# Kelvin activation diameter of a condensation particle counter

A condensation particle counter exposes sampled particles to supersaturated vapour, so that liquid condenses on them and forms larger droplets. For a saturation ratio $S>1$, the threshold of this growth is the Kelvin diameter

$$d_K=\frac{4\gamma v_m}{k_BT\ln S},$$

where $\gamma$ is the surface tension of the liquid, $v_m$ the volume per molecule in the liquid, $k_B$ the Boltzmann constant and $T$ the absolute temperature. Under the premises below, an insoluble, completely wettable sphere of diameter $d_p>d_K$ grows without a free-energy barrier. A sphere with $d_p<d_K$ can grow only after a thermal fluctuation has carried its liquid film over a barrier, whose height is derived in step 5.

## Premises and conventions

1. The particle is a smooth, electrically neutral, insoluble sphere. Its geometric diameter is $d_p$.
2. The liquid wets the particle completely and forms a concentric film. The outer diameter of particle plus film is $d\ge d_p$.
3. The film has the properties of bulk liquid: $\gamma$ and $v_m$ depend on neither its thickness nor its curvature. The energy per area of the solid-liquid interface is constant too.
4. The vapour and the carrier gas form an ideal mixture at fixed total pressure $P$. The carrier gas does not dissolve in the liquid.
5. The temperature $T$ and the partial pressure $p_v$ of the vapour stay constant around the particle during growth. Latent heat is thus removed, and vapour used up is replaced.
6. The saturation ratio is $S=p_v/p_s$. Here $p_s$ is the equilibrium vapour pressure over a flat surface of the same liquid, at the same $T$ and the same total pressure $P$.

Complete wetting fixes the starting state. Let $\sigma_{sg}$ and $\sigma_{sl}$ be the energies per area of the solid-gas and solid-liquid interfaces. Covering the dry solid with a film replaces one solid-gas interface by a solid-liquid and a liquid-gas interface. The free energy per area changes by

$$\sigma_{sl}+\gamma-\sigma_{sg}\le 0,$$

which is the condition for complete wetting. The covering itself therefore costs no free energy. The derivation starts from the covered particle with a film of vanishing thickness, for which $d=d_p$.

## Step 1: pressure inside the film

Let $P_l$ be the pressure in the liquid. Displace the outer surface so that its diameter grows from $d$ to $d+\mathrm{d}d$. The enclosed volume $\pi d^3/6$ and the surface area $\pi d^2$ change by

$$\mathrm{d}V=\frac{\pi d^2}{2}\,\mathrm{d}d,\qquad \mathrm{d}A=2\pi d\,\mathrm{d}d.$$

In mechanical equilibrium, the work of the pressure difference on the surface equals the increase in surface energy, $(P_l-P)\,\mathrm{d}V=\gamma\,\mathrm{d}A$. Hence

$$P_l-P=\frac{4\gamma}{d}.$$

This is the Young-Laplace law for a sphere, written with the diameter. The solid core does not enter, because the displacement leaves the solid-liquid interface unchanged.

## Step 2: chemical potential of the liquid

At constant temperature, the chemical potential per molecule of a liquid obeys $\mathrm{d}\mu_l=v_m\,\mathrm{d}P_l$. Since $v_m$ is constant, integration from $P$ to $P_l$ gives

$$\mu_l(d)=\mu_l^{\rm flat}+v_m(P_l-P)=\mu_l^{\rm flat}+\frac{4\gamma v_m}{d},$$

where $\mu_l^{\rm flat}$ belongs to liquid with a flat surface at total pressure $P$. A molecule in the film thus has a higher chemical potential than one in flat liquid, and the excess falls as $1/d$.

## Step 3: chemical potential of the vapour

In an ideal mixture at constant temperature, the chemical potential of the vapour depends on its partial pressure through $\mathrm{d}\mu_v=k_BT\,\mathrm{d}p/p$. Integration from $p_s$ to $p_v$ gives

$$\mu_v=\mu_v(p_s)+k_BT\ln\frac{p_v}{p_s}=\mu_v(p_s)+k_BT\ln S.$$

By the definition of $p_s$, vapour at this pressure is in equilibrium with flat liquid at total pressure $P$. Therefore $\mu_v(p_s)=\mu_l^{\rm flat}$, and

$$\mu_v=\mu_l^{\rm flat}+k_BT\ln S.$$

## Step 4: the equilibrium diameter

The film neither gains nor loses molecules on average when $\mu_l(d)=\mu_v$. Inserting the results of steps 2 and 3 cancels $\mu_l^{\rm flat}$ and leaves

$$\frac{4\gamma v_m}{d}=k_BT\ln S.$$

The solution for $d$ is $d_K$ as stated at the beginning. It is positive and finite because $S>1$.

The same balance gives the vapour pressure $p_d$ that would hold a film of arbitrary outer diameter $d$ in equilibrium:

$$p_d=p_s\exp\!\left(\frac{4\gamma v_m}{k_BTd}\right)=p_s\,S^{\,d_K/d}.$$

The second form follows from $4\gamma v_m/(k_BT)=d_K\ln S$.

Two equivalent notations follow. With the radius $r_K=d_K/2$, the factor 4 becomes 2. With the molar mass $M$, the liquid density $\rho$, the Avogadro constant $N_A$ and the gas constant $R=N_Ak_B$, the molecular volume is $v_m=M/(\rho N_A)$, so that

$$d_K=\frac{4\gamma M}{\rho RT\ln S}.$$

## Step 5: why the equilibrium is a threshold

An equilibrium can be stable or unstable. The free energy of the film decides which case applies.

Let $\Phi(d)$ be the change in Gibbs free energy, at fixed $T$ and $P$, when the outer diameter grows from $d_p$ to $d$. The number of molecules transferred from vapour to liquid is the film volume divided by $v_m$:

$$n=\frac{\pi(d^3-d_p^3)}{6v_m}.$$

Each transfer contributes $\mu_l^{\rm flat}-\mu_v=-k_BT\ln S$. The larger outer surface contributes $\gamma$ times its increase in area. Together,

$$\Phi(d)=-\frac{\pi(d^3-d_p^3)}{6v_m}\,k_BT\ln S+\pi\gamma\,(d^2-d_p^2).$$

The pressure excess of step 1 is not added separately, since the surface term already contains its work. Differentiation gives

$$\frac{\mathrm{d}\Phi}{\mathrm{d}d}=-\frac{\pi d^2}{2v_m}k_BT\ln S+2\pi\gamma d.$$

Substituting $k_BT\ln S=4\gamma v_m/d_K$ turns this into

$$\frac{\mathrm{d}\Phi}{\mathrm{d}d}=2\pi\gamma d\left(1-\frac{d}{d_K}\right).$$

The slope is positive for $d<d_K$, zero at $d_K$ and negative for $d>d_K$. The second derivative at $d_K$ is $-2\pi\gamma$, so the equilibrium is a maximum of the free energy and hence unstable. Two cases follow.

**Particle larger than $d_K$.** The film starts beyond the maximum. Every increase in $d$ lowers $\Phi$, and no barrier stands in the way of growth.

**Particle smaller than $d_K$.** The film starts below the maximum. To reach $d_K$, it must climb the barrier

$$\Delta\Phi=\int_{d_p}^{d_K}2\pi\gamma x\left(1-\frac{x}{d_K}\right)\mathrm{d}x
=\pi\gamma(d_K^2-d_p^2)-\frac{2\pi\gamma}{3d_K}(d_K^3-d_p^3).$$

With $q=d_p/d_K$, the right-hand side is $\tfrac{1}{3}\pi\gamma d_K^2(1-3q^2+2q^3)$. The polynomial factorises, which gives

$$\Delta\Phi=\frac{\pi\gamma d_K^2}{3}\,(1-q)^2(1+2q).$$

The barrier vanishes quadratically as $q\to1$. A fluctuation to the top carries the Boltzmann factor $\exp(-\Delta\Phi/k_BT)$, which approaches 1 in this limit. The Kelvin diameter therefore marks where the barrier disappears, while particles slightly below it can still be activated by fluctuations.

Setting $q=0$ describes a droplet that forms without any particle. Its barrier is

$$\Delta\Phi_0=\frac{\pi\gamma d_K^2}{3}=\frac{16\pi\gamma^3v_m^2}{3(k_BT\ln S)^2}.$$

Raising $S$ at fixed $T$ lowers $d_K$, and it lowers this barrier in proportion to $d_K^2$. Access to smaller particles is thus bought with a lower barrier against particle-free droplets, which would appear as false counts.

## Step 6: from activation to a detectable droplet

Activation leads to a count if the droplet becomes large enough while it is in the counter. Consider a two-stage counter whose second stage enlarges and counts every droplet that leaves the first stage with at least the handover diameter $d_h>d_p$. Three kinetic premises are added for the first stage:

- The droplet is small compared with the mean free path in the gas, so that molecules reach it as in an undisturbed gas.
- Every vapour molecule that strikes the liquid sticks.
- The evaporation rate depends on $d$ and $T$, but not on the surrounding vapour pressure.

For a Maxwell velocity distribution, the number of vapour molecules of mass $m$ striking unit area per unit time is $p_v/\sqrt{2\pi mk_BT}$. At $p_v=p_d$ arrival and evaporation balance, so the evaporation flux is $p_d/\sqrt{2\pi mk_BT}$. The net gain over the droplet surface is

$$\frac{\mathrm{d}n}{\mathrm{d}t}=\pi d^2\,\frac{p_v-p_d}{\sqrt{2\pi mk_BT}}.$$

From the expression for $n$ in step 5, $\mathrm{d}n/\mathrm{d}t=(\pi d^2/2v_m)\,\mathrm{d}d/\mathrm{d}t$. Equating the two and inserting $p_v=p_sS$ and $p_d=p_sS^{d_K/d}$ gives the growth speed

$$w(d)=\frac{\mathrm{d}d}{\mathrm{d}t}=\frac{2v_mp_s}{\sqrt{2\pi mk_BT}}\left(S-S^{\,d_K/d}\right).$$

For $d>d_K$ the exponent $d_K/d$ is below 1, and the speed is positive. For $d<d_K$ it is negative, so a film that has formed by fluctuation shrinks on average. The kinetic threshold coincides with the thermodynamic one.

As $d$ increases, $S^{d_K/d}$ falls and $w$ rises. A droplet that starts at $d_p>d_K$ therefore never grows more slowly than at its start, and the time $t_h$ to reach $d_h$ is bounded by

$$t_h\le\frac{d_h-d_p}{w(d_p)}.$$

A residence time of at least this bound guarantees that the droplet reaches the handover diameter. Since $w(d_p)\to0$ as $d_p\to d_K$ from above, the bound grows without limit at the threshold. The condition $d_p>d_K$ thus secures growth, and the residence time must secure its completion.

## Step 7: the saturation ratio for a target size

Solving the definition of $d_K$ for $S$ gives the saturation ratio at which a particle of diameter $d_p$ sits at the threshold:

$$S_{\min}(d_p)=\exp\!\left(\frac{4\gamma v_m}{k_BTd_p}\right).$$

Barrier-free growth requires $S>S_{\min}$. At fixed $T$, $\gamma$ and $v_m$, differentiating $d_K$ gives the sensitivity

$$\frac{\mathrm{d}d_K}{d_K}=-\frac{1}{\ln S}\,\frac{\mathrm{d}S}{S}.$$

A small relative error in $S$ is therefore divided by $\ln S$ when it passes into the threshold diameter.

## Numerical illustration: a glycol first stage near 2 nm

The first stage is to activate wettable, insoluble particles of diameter 2 nm at 300 K and $S=$ 35. The model liquid has the molecular mass of diethylene glycol, 106.12 amu. Its surface tension of 0.045 N/m and density of 1100 kg/m³ are assumed values. The results below belong to this model liquid.

**Molecular volume.** The mass per molecule divided by the density gives $v_m=$ 0.160 nm³.

**Threshold.** The Kelvin diameter is

$$d_K=\frac{4\gamma v_m}{k_BT\ln S},$$

which evaluates to 1.958 nm. This is below 2 nm, so the target particle grows without a barrier. The corresponding minimum saturation ratio is $S_{\min}=$ 32.5, which is below the set value.

**Initial growth.** For a very large droplet, $S^{d_K/d}\to1$. The ratio of the initial growth speed to this limiting speed is $(S-S_{\min})/(S-1)=$ 0.0739. The target particle therefore starts slowly and speeds up as it grows.

**Particles below the threshold.** The barrier equals $k_BT$ for a particle diameter of 1.78 nm. Between this size and $d_K$, the barrier is lower than $k_BT$. For a droplet without a particle, it is 43.6 $k_BT$.

Step 5 gives the barrier $\Delta\Phi$, plotted here in units of $k_BT$ against the particle diameter $d_p$ for the model liquid at 300 K and three saturation ratios. Each curve falls from the barrier of a particle-free droplet at $d_p=0$ to zero at the Kelvin diameter, beyond which growth is barrier-free. Raising $S$ moves this threshold to smaller particles and also lowers the barrier against particle-free droplets.

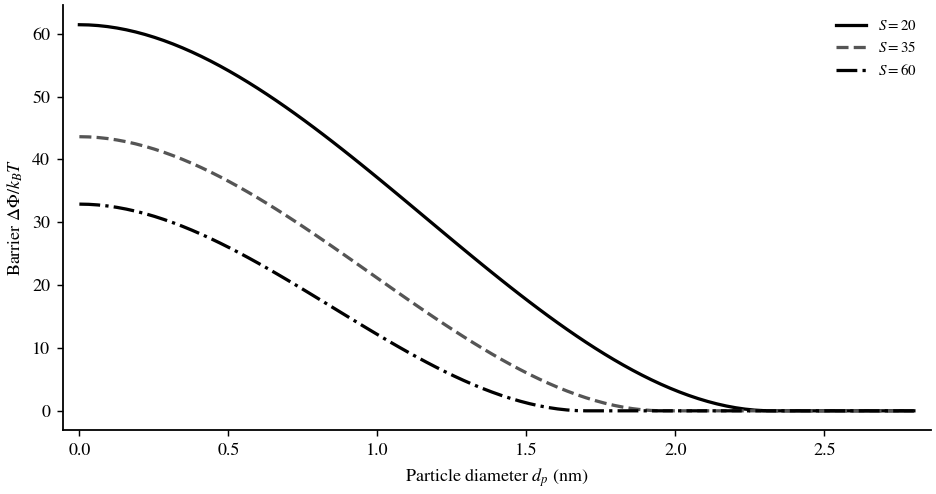

**A drop in saturation ratio.** If $S$ falls by 10 percent at unchanged temperature, it becomes 31.5. The Kelvin diameter rises to 2.018 nm and now exceeds the target diameter. The target particle faces a barrier of 0.011 $k_BT$, with a Boltzmann factor of 0.989. The film that separates it from the top of the barrier contains 0.71 molecules by volume. Since this is less than one molecule, the addition of a single molecule carries the particle past $d_K$ in the continuum model, and from there further growth lowers the free energy.